SOLUTION KEY: CURVATURE OF THE BULK MODULUS OF MgO FROM COMPRESSION AT 100 GPa

QUESTION

A crystal of MgO, which is cubic, is compressed hydrostatically at constant temperature. Pressure P is positive in compression, V0 is the volume at P = 0, and u = ln(V0/V). The isothermal bulk modulus is K = −V dP/dV = dP/du. Primes on K are derivatives with respect to P at constant temperature, and the subscript 0 marks values at P = 0. The dimensionless curvature is X = K0K0''.

Zero-pressure constants. The compiled values are C11 = 306 GPa and C12 = 95 GPa (Råsander 2015). They are taken as isothermal values at the temperature of the run. The bulk modulus that follows from them is given an assumed standard error of 0.5 GPa.

Readings. The following values were made for this exercise and rounded as data are.

• Ultrasonic run, already converted to isothermal moduli: K − K0 = 20.1 GPa at 5 GPa and 39.5 GPa at 10 GPa, each with standard error 0.1 GPa.
• Diffraction run: lattice parameter ratio r = a/a0 = 0.8987 with standard error 0.0001, at P = 100 GPa with standard error 0.5 GPa.

All these errors are independent. The errors of the two lower pressures are set to zero.

Model. Up to 100 GPa the crystal follows the logarithmic equation of fourth order,

P = K0 e^u [u + (K0' − 2)u²/2 + Bu³],

with constants K0, K0' and B.

(a) Find K0 and K0'.
(b) Relate B to X, and find X and K0''.
(c) Derive the standard errors of X and K0''.
(d) Decide which of four equations with the same V0, K0 and K0' agree with the inferred X: Murnaghan, third-order Birch, Vinet, third-order logarithmic. Reject a form that misses by more than three standard errors.
(e) Compare the pressures of the four forms at the measured compression with their leading disagreement.
(f) Check the inferred model against the ultrasonic readings, and find the effect of the term dropped in (a).
(g) Find the standard error of X for a reading at half the pressure, and the ultrasonic accuracy that would separate Birch from Vinet.

SOLUTION

(a) Zero-pressure modulus and its slope

Let each cube edge shorten by a small fraction ε. The pressure is then (C11 + 2C12)ε and the volume falls by the fraction 3ε, so

K0 = (C11 + 2C12)/3 = 165.3 GPa.

Write p for the lower ultrasonic pressure and D1, D2 for the increments at p and 2p. To second order in pressure,

D1 = K0'p + K0''p²/2,
D2 = 2K0'p + 2K0''p².

The combination 4D1 − D2 removes the curvature:

K0' = (4D1 − D2)/(2p) = 4.09.

With independent errors σ_D in the two increments, the variance of 4D1 − D2 is (16 + 1)σ_D². Hence

σ(K0') = √17 σ_D/(2p) = 0.041.

K0 does not enter this slope, so the errors of K0 and K0' are independent.

(b) The curvature

Since d/du = K d/dP, repeated differentiation gives

dP/du = K,
d²P/du² = KK',
d³P/du³ = K(K'² + KK'').

The Taylor series about u = 0 is therefore

P = K0[u + K0'u²/2 + (K0'² + X)u³/6 + …].

Two equations that share V0, K0 and K0' agree through u². If their curvatures differ by ΔX, their leading disagreement at equal volume is

ΔP = K0 ΔX u³/6.

Expanding the exponential in the model gives

P = K0{u + K0'u²/2 + [(K0' − 1)/2 + B]u³ + …}.

Equating the cubic coefficients gives

X = 6B + 3K0' − 3 − K0'².

For a cubic crystal V/V0 = r³, so u = −3 ln r = 0.3204. Solving the model for B gives

B = [P e^(−u)/K0 − u − (K0' − 2)u²/2]/u³ = 0.344.

The inferred curvature is

X = −5.39, and K0'' = X/K0 = −0.0326 GPa⁻¹.

(c) How the data errors carry through

With B eliminated, X is an explicit function of P, K0, u and K0':

X = 3K0' − 3 − K0'² + 6[P e^(−u)/K0 − u − (K0' − 2)u²/2]/u³.

Define g = ∂X/∂P = 6e^(−u)/(K0u³), which equals 0.801 GPa⁻¹ here. The remaining derivatives, each with the other three variables held fixed, are

∂X/∂K0 = −gP/K0,
∂X/∂u = −gK,
∂X/∂K0' = 3 − 2K0' − 3/u = −14.5.

The second line follows from the model: at fixed P, K0 and K0', a change du must be balanced by K du + dX/g = 0. The modulus at the measured compression is

K = K0e^u[1 + (K0' − 1)u + ((K0' − 2)/2 + 3B)u² + Bu³] = 504 GPa.

The ratio r carries its error into u as σ_u = 3σ_r/r. To first order in the errors, the contributions to σ_X are:

• pressure, gσ_P: 0.400
• zero-pressure modulus, g(P/K0)σ(K0): 0.242
• lattice parameter ratio, gKσ_u: 0.135
• ultrasonic slope, |∂X/∂K0'|σ(K0'): 0.600

The ultrasonic slope makes the largest contribution. The first three combine into an effective pressure error

σ_E = √[σ_P² + (P/K0)²σ(K0)² + K²σ_u²] = 0.608 GPa,

and the total is

σ_X = √[g²σ_E² + (∂X/∂K0')²σ(K0')²] = 0.77.

For K0'' = X/K0, the divisor K0 adds a term to the K0 derivative:

∂K0''/∂K0 = −(gP + X)/K0².

The other derivatives are those of X divided by K0. Adding the four contributions in quadrature gives σ(K0'') = 0.0046 GPa⁻¹.

Result: X = −5.39 ± 0.77 and K0'' = −0.0326 ± 0.0046 GPa⁻¹.

(d) Test of the four forms

Write k for K0'. The cubic coefficient of each P/K0 gives (k² + X)/6, and hence the curvature that the form implies.

Murnaghan: P/K0 = (e^(ku) − 1)/k. The cubic coefficient is k²/6, so X = 0.

Birch: P/K0 = (3/2)(e^(7u/3) − e^(5u/3))[1 + (3/4)(k − 4)(e^(2u/3) − 1)]. The first two factors expand as u + 2u² + (2 + 1/54)u³, and the bracket as 1 + (k − 4)(u/2 + u²/6). The cubic coefficient is 2 + 1/54 + 7(k − 4)/6, so

X = −k² + 7k − 16 + 1/9.

Vinet: with y = e^(−u/3), P/K0 = 3(1 − y)y⁻² exp[(3/2)(k − 1)(1 − y)]. The prefactor expands as u + u²/2 + (7/54)u³. The exponential expands as 1 + (k − 1)u/2 + [(k − 1)²/8 − (k − 1)/12]u². The cubic coefficient is 7/54 + (k − 1)/6 + (k − 1)²/8, so

X = 19/36 − k/2 − k²/4.

Third-order logarithmic: this is the model with B = 0, so

X = 3k − 3 − k².

The inferred X depends on the uncertain k, and so do the values implied by the Birch, Vinet and logarithmic forms. The proper test quantity is therefore the difference d = X(inferred) − X(form), with its own derivative with respect to k:

• Murnaghan: 3 − 2k − 3/u
• Birch: −4 − 3/u
• Vinet: 7/2 − 3k/2 − 3/u
• logarithmic: −3/u

The standard error of d is √[g²σ_E² + (∂d/∂k)²σ(K0')²]. At the inferred k:

Murnaghan: implied X = 0; d = −5.39 ± 0.77; |d|/σ_d = 7.0
Birch: implied X = −3.99; d = −1.41 ± 0.74; |d|/σ_d = 1.9
Vinet: implied X = −5.70; d = 0.305 ± 0.69; |d|/σ_d = 0.44
Logarithmic: implied X = −7.46; d = 2.06 ± 0.62; |d|/σ_d = 3.3

By the stated criterion, these readings reject the Murnaghan and the third-order logarithmic forms. They retain Birch and Vinet, and the Vinet value lies within one standard error.

(e) Pressures at the measured compression

Insert u, K0 and K0' into each form. Take Vinet, at 99.5 GPa, as the common reference. The leading disagreement with it is K0[X(form) − X(Vinet)]u³/6.

Murnaghan: P = 109 GPa; difference 9.98 GPa; leading term 5.17 GPa
Birch: P = 102 GPa; difference 2.87 GPa; leading term 1.55 GPa
Logarithmic: P = 97.4 GPa; difference −2.07 GPa; leading term −1.59 GPa

The leading term gives the right sign in all three cases. The full differences are larger in magnitude, and the terms from u⁴ onward supply the remainder. This is why part (b) inverts the whole model equation instead of a series cut off after u³.

The Murnaghan pressure departs from the Vinet pressure much faster than the Birch and logarithmic pressures do. The curves give the pressure of each form minus that of Vinet against u, with K0 = 165.3 GPa and K0' = 4.09 held fixed. The vertical line marks the measured compression, u = 0.3204.

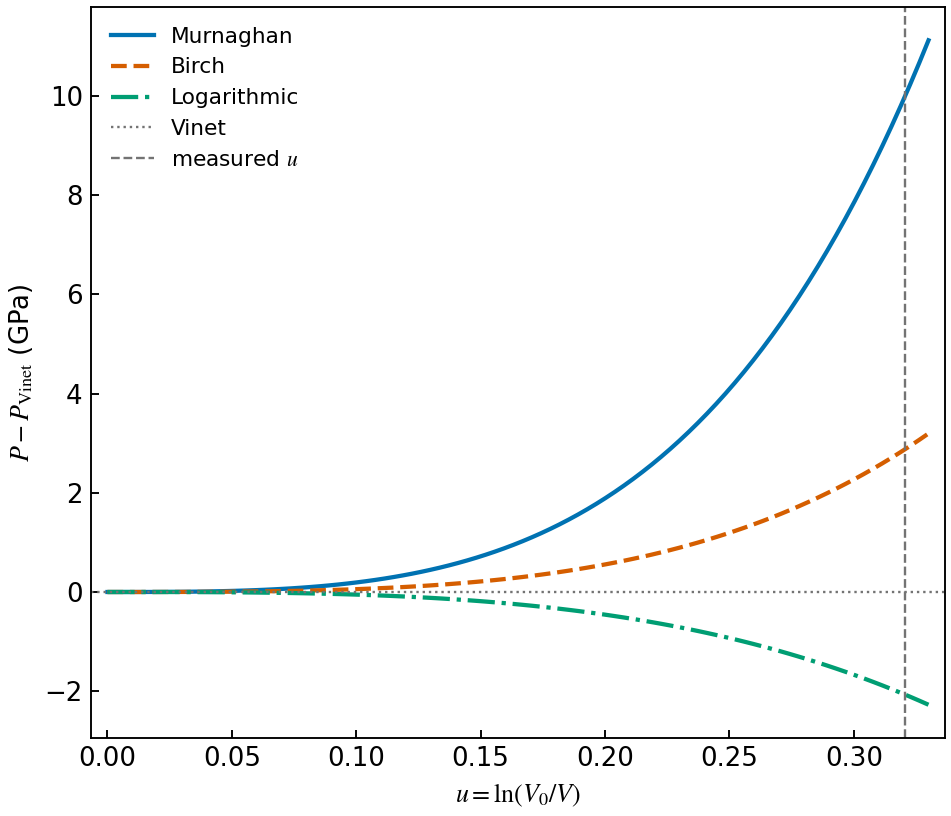

(f) Checks

Forward calculation. Solve the model for u at each ultrasonic pressure, with the inferred K0' and B, and then evaluate K − K0. The results are 20.07 GPa at 5 GPa and 39.49 GPa at 10 GPa. Both agree with the readings within the standard error σ_D.

Dropped term. A cubic term K0'''P³/6 in K(P) changes the combination used in (a) to

(4D1 − D2)/(2p) = K0' − K0'''p²/3.

The third derivative follows from the inferred model. Differentiating once more,

d³K/du³ = K(K'³ + 4KK'K'' + K²K''').

At u = 0 this equals 24K0 times the coefficient of u⁴ in P/K0, which is 1/6 + (K0' − 2)/4 + B. Therefore

K0²K0''' = 6K0' − 8 + 24B − K0'³ − 4K0'X = 44.6.

The slope found in (a) is thus too low by K0'''p²/3 = 0.014, which is less than σ(K0'). To first order, correcting it moves X by −0.20, which is less than σ_X. With the differences d shifted accordingly and their standard errors kept, the four verdicts of (d) stand.

(g) Planning a better measurement

Half the pressure. At 50 GPa the inferred model gives u = 0.202 and r = 0.9350. With the same standard errors of pressure, ratio, K0 and K0', the formula of (c) gives σ_X = 2.1. This is 2.7 times the value at 100 GPa. For these errors the higher pressure therefore determines the curvature better.

Separating Birch from Vinet. At the inferred K0' their implied curvatures differ by ΔX = 1.71. Suppose Vinet's X were the measured one. Birch reaches the rejection limit when ΔX = 3σ_d, with σ_d taken for Birch. Keeping σ_E, g and u at the values found above,

σ(K0') = √[(ΔX/3)² − g²σ_E²]/(4 + 3/u) = 0.022.

By the relation in (a), each ultrasonic increment then needs the standard error

σ_D = 2pσ(K0')/√17 = 0.054 GPa,

which is smaller than the 0.1 GPa of the present run.

FINAL ANSWERS

K0 = 165.3 GPa
K0' = 4.09 ± 0.041
K0K0'' = −5.39 ± 0.77
K0'' = −0.0326 ± 0.0046 GPa⁻¹

The last three values belong to the model and the readings made for this exercise.